# Ring length for the vacancy current

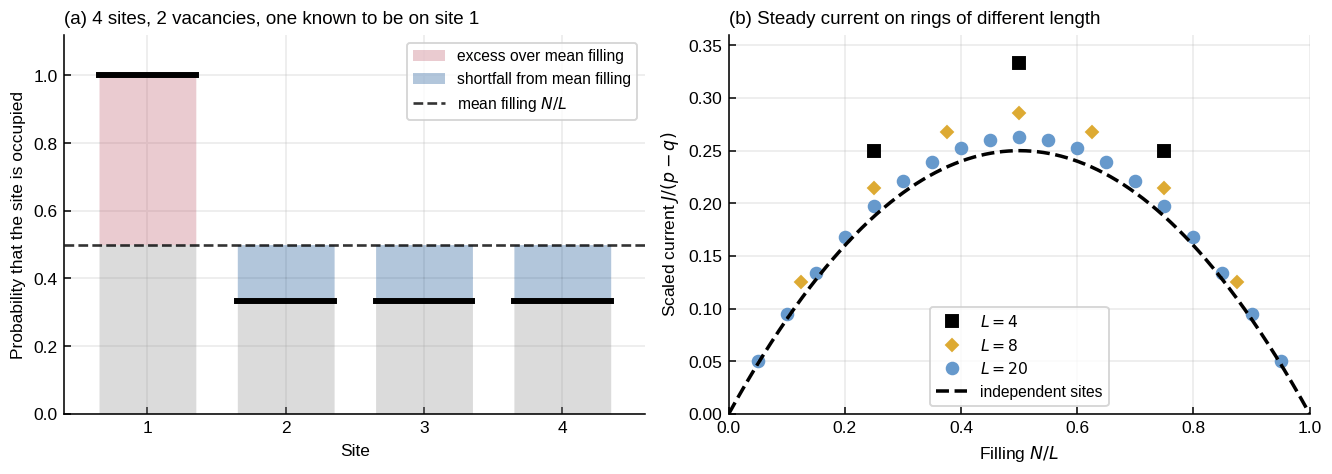

Hi Nilufar,

You asked how long the ring must be for its steady current to lie within 1% of the long-ring value. The answer is at least 101 sites, or 102 if you want exactly half filling. But you can keep your 20 sites and multiply the current by 19/20. The figure shows why, for the exact steady state of your model: vacancies driven around a ring, blocked by occupied sites but otherwise not interacting.

**Start with the red block in (a).** Two vacancies share four sites, and we know that one is on site 1. That site is now certain to be occupied, which puts it 1/2 above the mean filling. The number of vacancies is fixed, so the other three sites must pay for this excess. The three blue blocks together are as tall as the red one.

**Now read the black bar on site 2.** Its distance from 1 is the chance that a vacancy on site 1 finds the next site empty. Multiply that by 1/2, the chance that site 1 is occupied in the first place. You get the probability of an occupied site followed by an empty one, which is what a forward hop needs. The reverse pair is equally likely, so this probability is also the scaled current $J/(p-q)$. Here $J$ is the net number of vacancies crossing a bond per unit time, and $p$ and $q$ are the forward and backward hop rates into an empty site. Look for your result in (b): it is the height of the top black square.

**Next, compare two fillings in (b).** The dashed curve ignores the payment and is the limit of a long ring. At filling 0.25, the black square is at 0.25 and the curve at about 0.19, so the square is about a third higher. Do the same at 0.5: the gap is wider, but the ratio is the same. Diluting the vacancies therefore doesn't reduce the percentage error.

The reason is that an occupied site exceeds the mean filling $c$ by $1-c$, shared among $L-1$ other sites. Each one's chance of being empty rises from $1-c$ to

$$(1-c)\left(1+\frac{1}{L-1}\right).$$

The relative excess is $1/(L-1)$, whatever the filling. Setting it to 0.01 gives $L=101$.

**Finally, look at the leftmost blue point.** It is a single vacancy on 20 sites, with nobody to block it, and it still needs the full correction. The independent-site formula lets a vacancy find its target occupied by itself.

So stay with 20 sites and apply the factor. If you later add Coulomb repulsion, drop it: the arrangements are then no longer equally likely, and you will have to test the ring length afresh.

Best,
Tomás